# Choosing a site energy for a variable interface

An electron passes from one semiconductor into another whose band bottom lies 0.47 eV higher. Each material is modelled as a tight-binding chain. The factor $f$ scales the hopping across the interface bond, and $U$ is an extra energy on the last site before it. $T$ is the transmission probability, and the electron energy $E$ is counted from the lower band bottom.

Your growth process leaves $f$ anywhere between 1.0 and 1.2, but you can set one value of $U$ for all samples. The device works at $E = 0.72$ eV.

1. Which $U$ makes the transmission of the worst sample as high as possible?
2. Does this setting keep every sample free of a bound state below both bands? Would $U = 0$?

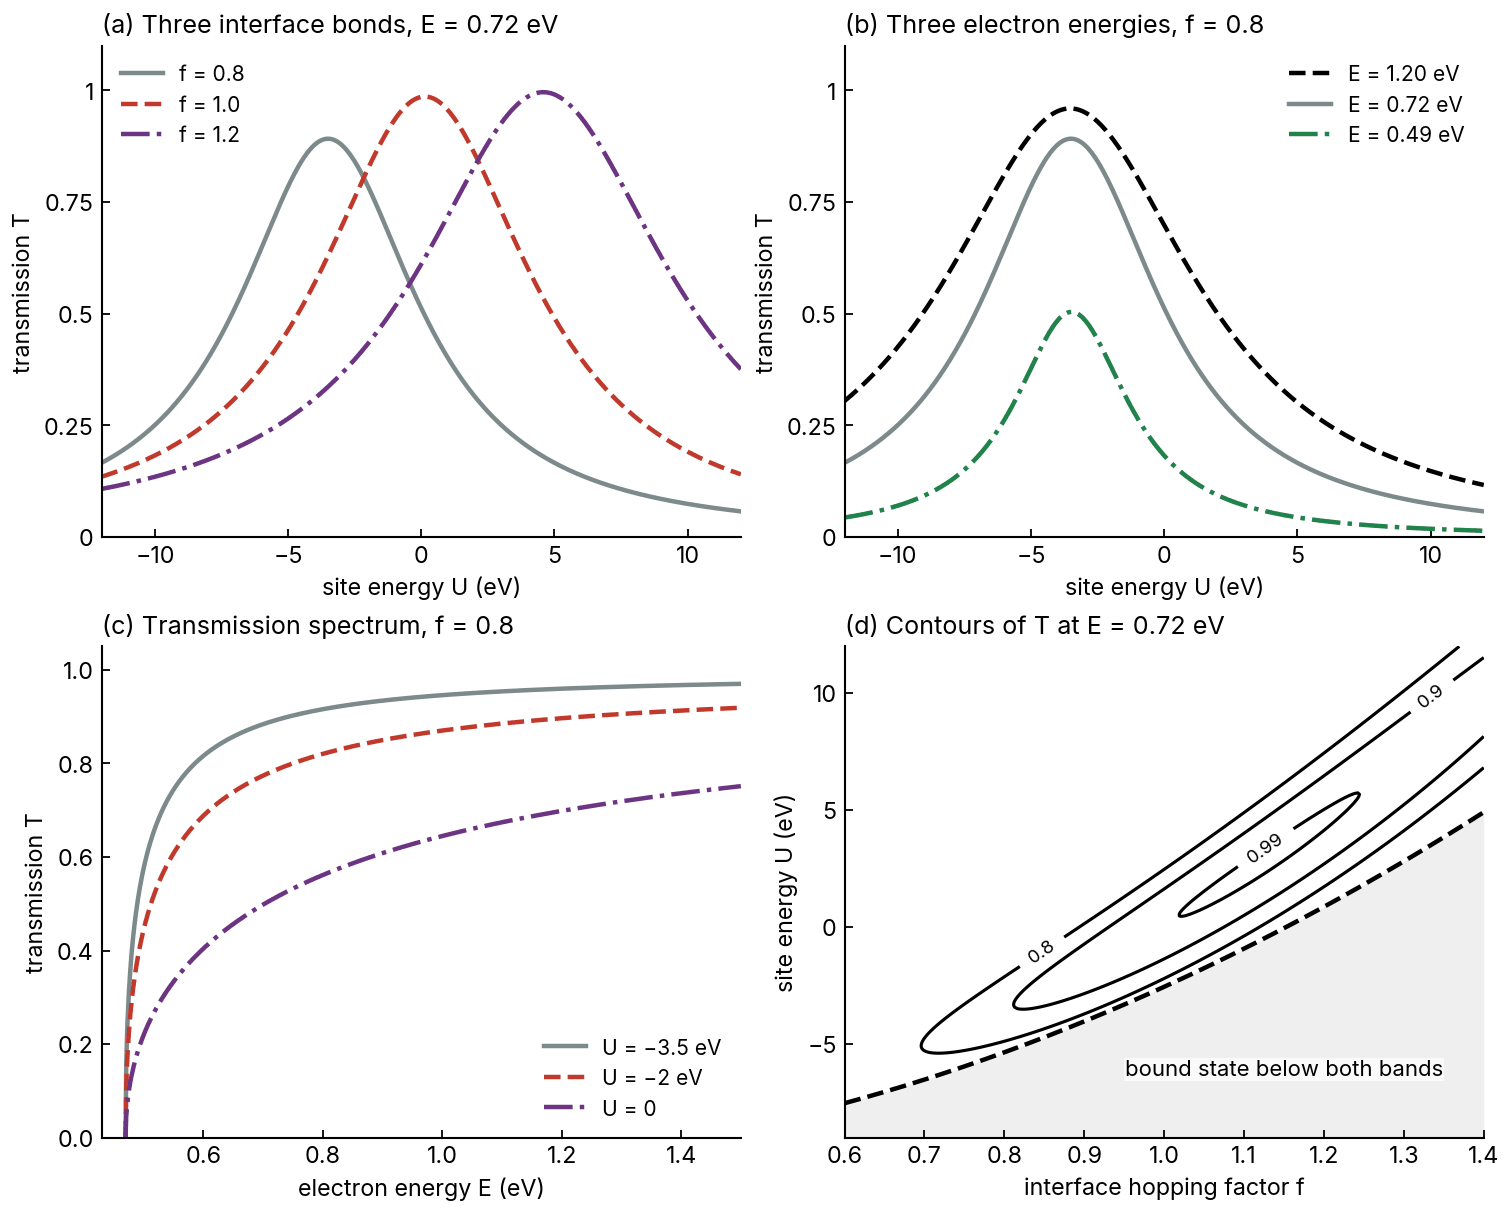

## Solution

**1. Transmission.** Start with the two extreme bonds in panel (a), the red and purple curves. Between their peaks, raising $U$ lowers the red curve and lifts the purple one. The lower of the two is therefore highest where they cross, at $U \approx 2$ eV, with $T \approx 0.84$.

The bonds in between must also be checked. In panel (d), follow a horizontal line at this $U$ from $f = 1.0$ to 1.2. It starts and ends between the 0.8 and 0.9 contours and passes through the 0.99 loop on the way. The extremes are thus the worst samples, and the crossing sets the design value.

**2. Bound states.** The same line stays above the dashed boundary throughout. It comes closest at $f = 1.2$, with roughly 1 eV to spare, so no sample has a bound state.

At $U = 0$ the line enters the grey region before reaching $f = 1.2$. The strongest bonds then bind a state although the site itself has no added attraction. A state with the same sign on both sides of the interface bond lowers its energy by hopping across it, and a larger $f$ lowers it further, eventually below both bands. A positive $U$ offsets this gain by making the site costlier to occupy.

**Choice:** set $U \approx +2$ eV. It is the best compromise for transmission, and it also removes the bound states.

The run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
